# One carrier, two baths: where does it end?

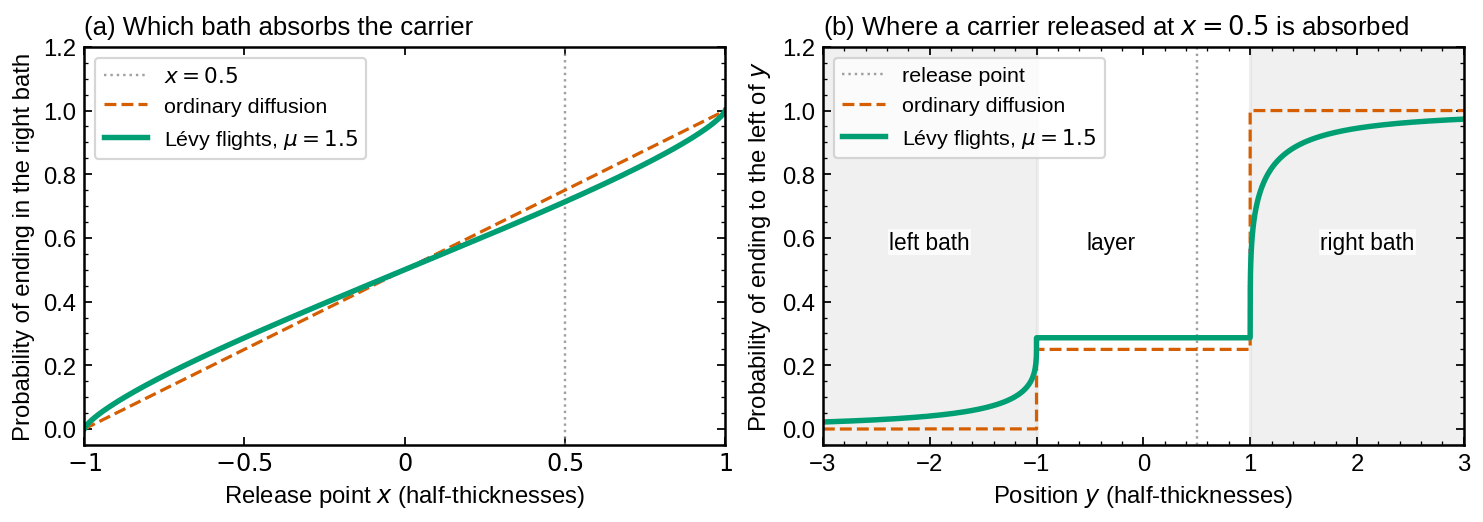

**Problem.** An energy carrier is released in a layer at $x=0.5$, in units of the half-thickness. It makes Lévy flights: jumps of length $\ell$ occur at a rate proportional to $\ell^{-1-\mu}$, equally often to the left and right. The curves are exact results for an ideal model with $\mu=1.5$, no longest jump, and baths that absorb every arrival. Find the chance that the carrier ends in each bath, and explain why it differs from that for ordinary diffusion.

**Solution.**

*1. Which bath?* In panel (b), the teal curve is flat across the layer because no carrier is absorbed there. Its height, about 0.29, is the probability of ending on the left. The right bath gets the remaining 0.71, as the dotted line in panel (a) confirms.

*2. What must balance?* Left and right jumps are equally likely, and for $\mu>1$ their mean length is finite even with the long tail. The average final position therefore equals the release point, 0.5.

*3. Test the surfaces.* Suppose every carrier stopped at the surface of the bath it entered. The average would be

$$0.71\times(+1)+0.29\times(-1)=0.42 .$$

This falls short by 0.08, with a reading uncertainty of about 0.02. Repeat the sum with the dashed plateau: nothing is missing, because a diffusing carrier does stop at the surface.

*4. Find the missing distance.* A Lévy carrier can jump over the surface and land deep inside a bath. Compare the teal curve's gap below 1.0 at $y=2$ with its height above zero at $y=-2$. These are the chances of landing more than one half-thickness deep on each side. The larger one shows which bath receives more of the deep landings, and they supply the missing distance.

**Answer.** The carrier ends on the right with probability 0.71. This is less often than in ordinary diffusion, yet the average final position is the same: deep landings on the right make up for the fewer arrivals there.